Standing waves and the slowing of vertical development

Light reflected from the metal under a resist film interferes with the incoming light and leaves a dose that oscillates with depth. A developer working down through the film therefore meets fast and slow layers in turn. We derive its mean rate of advance in closed form. At each line marked "Predict", work out an answer before you read on.

1. Premises

Premise 1 (optics). A plane wave of vacuum wavelength λ falls normally on a flat, uniform resist film. Attenuation in the film is set to zero, and the refractive index n is real and constant during exposure. The film lies on a mirror whose reflection coefficient for the electric field, seen from inside the resist, is ρe^(iφ), with 0 ≤ ρ < 1. Fields carry the time factor e^(−iωt).

Premise 2 (latent image). The local dose E_loc is proportional to the exposure time and to the squared modulus of the electric field. The chemical change stays where the light made it: no diffusion smooths it.

Premise 3 (rate law). The resist dissolves at the local rate R = r(E_loc)^g. Here r and g are positive constants, and r carries the units that make R a length per time. The exponent g = d(ln R)/d(ln E_loc) is the contrast of the rate law. It need not be a whole number.

Premise 4 (front). The exposure is uniform across the wafer. The boundary between developer and resist is a horizontal plane that moves down at the rate R of the layer it has reached. The thickness to be removed is a whole number N of periods of the dose.

2. The dose inside the film

Let h be the height above the mirror and k = 2πn/λ. The field in the film is the sum of a downward and an upward wave, whose ratio is set by the mirror:

U(h) = A[e^(−ikh) + ρe^(iφ)e^(ikh)].

Reflections at the top surface of the resist add to the downward wave, so they are contained in the amplitude A.

Predict: does the dose repeat after one wavelength in the resist, λ/n, or after some other distance?

Multiply U by its complex conjugate. The two cross terms combine into a cosine:

|U|² = |A|²[1 + ρ² + 2ρ cos(2kh + φ)].

The argument contains 2kh, so the dose repeats after half a wavelength in the resist. Now measure a depth z downward from a plane where 2kh + φ is a multiple of 2π. The cosine becomes cos qz with q = 2k. Taking out the factor 1 + ρ² and using Premise 2 gives

E_loc(z) = E(1 + s cos qz),   (1)

s = 2ρ/(1 + ρ²),   q = 4πn/λ,   Λ = 2π/q = λ/(2n).   (2)

Here Λ is the period and s is the modulation depth. The cosine averages to zero over a period, so E is the mean dose in the film. Since 1 − s = (1 − ρ)²/(1 + ρ²) is positive, we have 0 ≤ s < 1. We call the planes of greatest dose, E(1 + s), antinodes, and the planes of least dose, E(1 − s), nodes.

Premise 3 turns (1) into a rate profile:

R(z) = R₀(1 + s cos qz)^g,   R₀ = rE^g.   (3)

R₀ is the rate in a film that has received the same mean dose E without modulation. It is our reference for the slowdown.

3. Which average?

Predict: a front crosses one layer of unit thickness at rate 1 and a second at rate 3. Is its mean rate 2?

The crossing takes the time 1 + 1/3 = 4/3. The distance is 2, so the mean rate is 3/2. Times add, and the front spends more of its time in the slow layer.

The continuous case works in the same way. By Premise 4, dz/dt = R(z), and R is positive because s < 1. A layer dz therefore takes the time dz/R(z). Removing a thickness D = NΛ, starting from any depth z₀, takes

t = ∫ dz/R(z), taken from z₀ to z₀ + NΛ.

We define the mean vertical rate as V = D/t.

Put θ = qz, so that dz = Λ dθ/(2π). The integrand has period 2π in θ. Its integral over N periods is thus N times the integral from −π to π, whatever z₀ is, and the reflection phase φ drops out with z₀. The integrand is also even in θ, so the range from −π to π gives twice the range from 0 to π. With the notation

⟨f⟩ = (1/π) ∫ f(θ) dθ, taken from 0 to π,

we obtain

t = (D/R₀)J,   V = R₀/J,   J = ⟨(1 + s cos θ)^(−g)⟩.   (4)

V is the harmonic mean of R over depth. It remains to evaluate J.

4. Turning J into a Legendre function

The Legendre function P(ν; u) of degree ν is the unique solution of

(1 − u²)P″ − 2uP′ + ν(ν + 1)P = 0   (5)

that is regular at u = 1 and has P(ν; 1) = 1. Primes denote derivatives with respect to u. For ν = 0, 1, 2, … it is the Legendre polynomial of that degree. For real ν and u ≥ 1, Laplace's first integral represents it as

P(ν; u) = ⟨[u + √(u² − 1) cos θ]^ν⟩.   (6)

Predict: by what factor must 1 + s cos θ be multiplied to become the bracket in (6)?

The constant term shows that the factor is u itself. The cosine term then requires su = √(u² − 1). Squaring gives u²(1 − s²) = 1, so

u = 1/√(1 − s²).   (7)

For 0 ≤ s < 1 this is finite and at least 1, as (6) requires. By (2), 1 − s² = (1 − ρ²)²/(1 + ρ²)², so in terms of the mirror u = (1 + ρ²)/(1 − ρ²).

We now have 1 + s cos θ = [u + √(u² − 1) cos θ]/u. Raise this to the power −g and average. The factor u^g does not depend on θ and comes outside:

J = u^g P(−g; u).   (8)

5. Changing the degree

Predict: the degree enters (5) through the product ν(ν + 1). Which other degree gives the same product as ν = −g?

The product is (−g)(1 − g) = (g − 1)g, which also belongs to ν = g − 1. The two functions obey the same equation, are regular at u = 1 and equal 1 there. Hence

P(−g; u) = P(g − 1; u).   (9)

We can also obtain (9) from the integral. Write w = √(u² − 1) and B = u + w cos θ, so that u² − w² = 1 and B > 0. Define an angle ψ between 0 and π by

cos ψ = (u cos θ + w)/B.

Using u² − w² = 1 in each case, we find

u − w cos ψ = (u² − w²)/B = 1/B,

sin²ψ = [B² − (u cos θ + w)²]/B² = sin²θ/B²,

d(cos ψ)/dθ = −(u² − w²) sin θ/B² = −sin θ/B².

The last two lines give dψ = dθ/B, and ψ runs from 0 to π as θ does. The first line then gives

B^(−g) dθ = B^(1−g) dψ = (u − w cos ψ)^(g−1) dψ.

Integrate from 0 to π and replace ψ by π − ψ, which reverses the sign of the cosine. By (6), the left side is πP(−g; u) and the right side is πP(g − 1; u), which is (9) again.

6. The result

Insert (9) into (8), insert (8) into (4), and use u^(−g) = (1 − s²)^(g/2):

V = rE^g (1 − s²)^(g/2) / P(g − 1; u),   u = 1/√(1 − s²).   (10)

This holds under Premises 1 to 4, for g > 0 and 0 ≤ s < 1, over whole periods. At s = 0 we have u = 1 and P = 1, and (10) returns V = R₀.

Define the slowdown factor F = V/R₀ = 1/J. Taking the factor u out of the bracket in (6) gives P(g − 1; u) = u^(g−1)K, and so a second form of the result:

F = (1 − s²)^(g − 1/2)/K,   K = ⟨(1 + s cos θ)^(g−1)⟩.   (11)

For a whole number g, expand the power in K and use ⟨cos θ⟩ = ⟨cos³θ⟩ = 0 and ⟨cos²θ⟩ = 1/2:

g = 1:  F = (1 − s²)^(1/2)

g = 2:  F = (1 − s²)^(3/2)

g = 3:  F = (1 − s²)^(5/2)/(1 + s²/2)

g = 4:  F = (1 − s²)^(7/2)/(1 + 3s²/2)

7. Four consequences

Predict: is there a contrast g for which the time gained in the bright layers makes up for the time lost in the dark ones?

There is none. In J, pair each angle θ below π/2 with π − θ, and write c = cos θ > 0. The pair contributes (1 + sc)^(−g) + (1 − sc)^(−g). Its derivative with respect to s is

gc[(1 − sc)^(−g−1) − (1 + sc)^(−g−1)],

which is positive for s > 0 and g > 0. So J rises steadily from 1 as s grows, and F falls steadily from 1.

Predict: for a weak standing wave, is the loss of rate of first or second order in s?

The binomial series gives

(1 + s cos θ)^(−g) = 1 − gs cos θ + [g(g + 1)/2]s² cos²θ − …

Odd powers of the cosine average to zero, so J = 1 + g(g + 1)s²/4 + O(s⁴). Taking the reciprocal,

F = 1 − g(g + 1)s²/4 + O(s⁴).

The loss is of second order, with a coefficient that grows with the contrast.

Predict: as s approaches 1, the rate at a node falls as (1 − s)^g. Does V fall with the same power?

Take g ≥ 1. Then K is continuous and positive up to s = 1, and (11) shows that V falls as (1 − s)^(g − 1/2). To locate the extra half power, put θ = π − δ near a node:

1 + s cos θ = (1 − s) + 2s sin²(δ/2).

The dose stays within twice its node value as long as sin²(δ/2) ≤ (1 − s)/(2s). As s approaches 1, the thickness of this slow layer shrinks as (1 − s)^(1/2). The time to cross it, thickness divided by rate, grows as (1 − s)^(1/2 − g), which is the power found for 1/V.

Predict: by what factor must the exposure be lengthened to recover the development time of the unmodulated film?

A longer exposure multiplies E by some factor M and leaves s unchanged, because (2) fixes s through ρ. By (10), V is then multiplied by M^g, so the mean rate has the same contrast g as the local rate. Setting M^g F = 1 gives

M = F^(−1/g) = u[P(g − 1; u)]^(1/g).   (12)

8. Illustration: a 248 nm resist on aluminium before diffusion smoothing

We represent the aluminium by a model mirror with an assumed reflection amplitude ρ = 0.9. The model resist has an assumed index n = 1.75, an assumed contrast g = 3 and an assumed rate R₀ = 100 nm/s at the mean dose. The results below belong to this model. The wavelength is λ = 248 nm, and the film is N = 7 periods thick.

Equations (2) and (7) give

Λ = 70.9 nm,   D = 496 nm,   s = 0.9945,   u = 9.526.

Without modulation the film would clear in D/R₀ = 4.96 s. With it, (3) gives a rate of 793 nm/s at the antinodes and 1.69 × 10⁻⁵ nm/s at the nodes. The arithmetic mean of R over depth is R₀⟨(1 + s cos θ)³⟩ = R₀(1 + 3s²/2) = 248 nm/s, which is larger than R₀.

Predict: place V among these rates, and estimate the clearing time.

The Legendre function needed is P(2; u) = (3u² − 1)/2 = 135.6. Equation (10) gives

F = 8.53 × 10⁻⁶,   V = 8.53 × 10⁻⁴ nm/s,   t = D/V = 5.82 × 10⁵ s.

V lies above the node rate and below R₀, and development takes 1.17 × 10⁵ times as long as in the unmodulated film.

The mean rate falls steadily as the mirror reflects more strongly, and the fall is steeper the higher the contrast. The curves show F from (11) on a logarithmic scale against ρ, with s given by (2), for g = 1, 2, 3 and 4. At the marked model mirror, ρ = 0.9, a resist with g = 1 would keep F = 0.105, whereas the model resist with g = 3 keeps only F = 8.53 × 10⁻⁶.

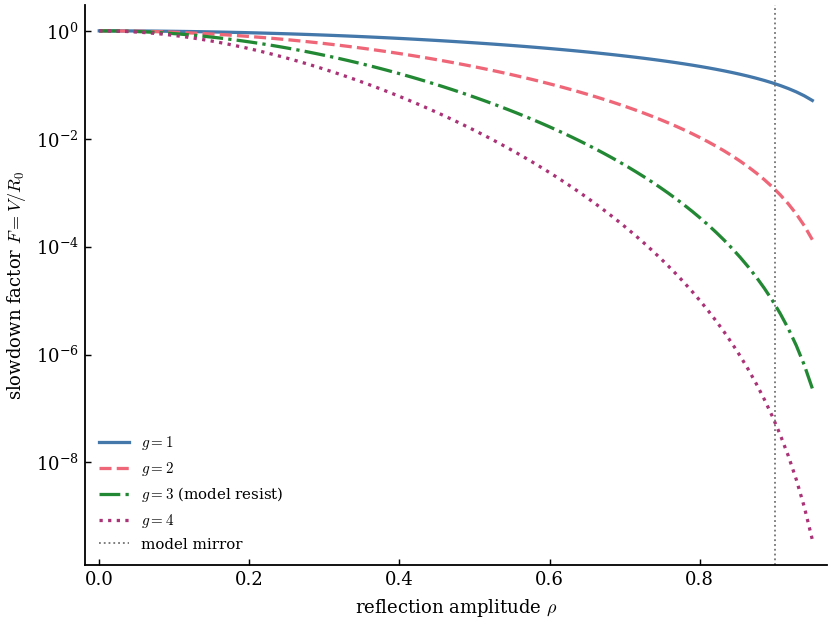

To see where the time goes, take the layers of thickness Λ/10 centred on the nodes. Their share of t is the integral of (1 + s cos θ)^(−g) from 9π/10 to π, divided by πJ. This one tenth of the film takes 99.9 percent of the development time. By (12), bringing the clearing time of the model film back to 4.96 s requires an exposure M = 48.9 times as long.